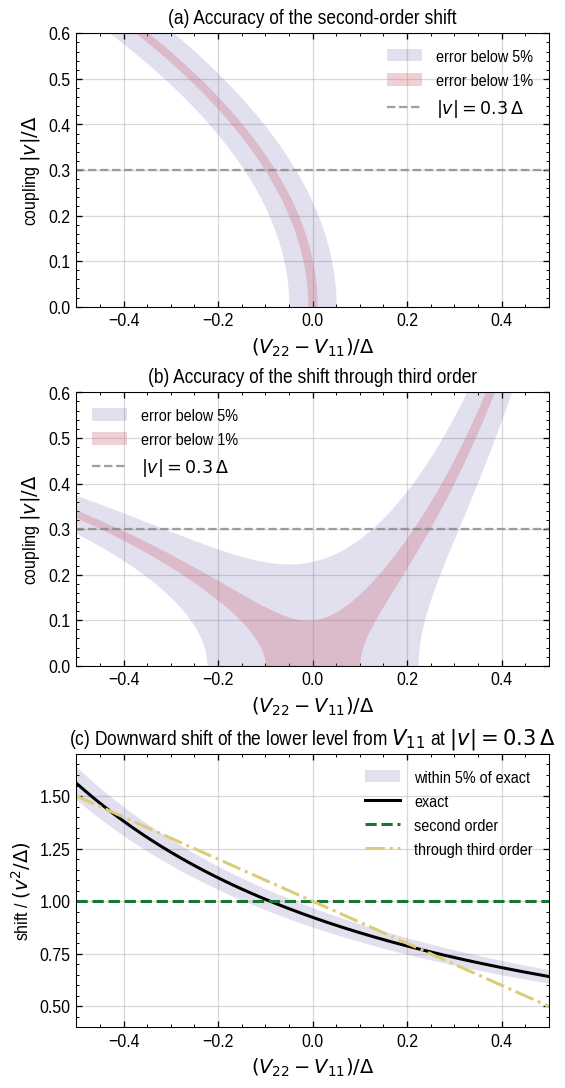

**Prediction: raise the coupling in panel (c) from $|v|=0.3\,\Delta$ to $0.5\,\Delta$.**

The model has two levels a distance $\Delta$ apart. A perturbation moves them by $V_{11}$ (lower) and $V_{22}$ (upper) and couples them with strength $v$. Panel (c) shows how far the coupling then pushes the lower level down, in units of $v^2/\Delta$. In these units the second-order result is always 1 and the third-order result is always $1-x$, with $x=(V_{22}-V_{11})/\Delta$. So the green and yellow lines will stay where they are, and only the black curve will move.

Panels (a) and (b) already tell us where it must go. Inside each red strip runs a line of zero error, where the approximation equals the exact shift. Follow height 0.5 in panel (a): the middle of the strip lies near $x=-0.25$, so the new black curve must cross the green line there. Now follow the same height in panel (b) to the red strip on the right. Read its $x$, go to that $x$ on the yellow line in panel (c), and you have a second point of the new curve. On the left of panel (b), height 0.5 meets no strip at all, so the left-hand crossing of black and yellow will disappear from the frame.

Two points are enough for an estimate at $x=0$, where both levels have been moved equally. A straight line between them passes through about 0.86. The exact curve bends upwards, as the drawn one does, so between the two points it sags below that line. With $v^2/\Delta=0.25\,\Delta$, the predicted push is

$$\text{shift}\lesssim 0.86\times0.25\,\Delta\approx0.21\,\Delta .$$

Second order would give $0.25\,\Delta$, too large by at least 15%. Compare that with the gap between green and black at $x=0$ in the present panel (c): the stronger coupling should roughly double it or more.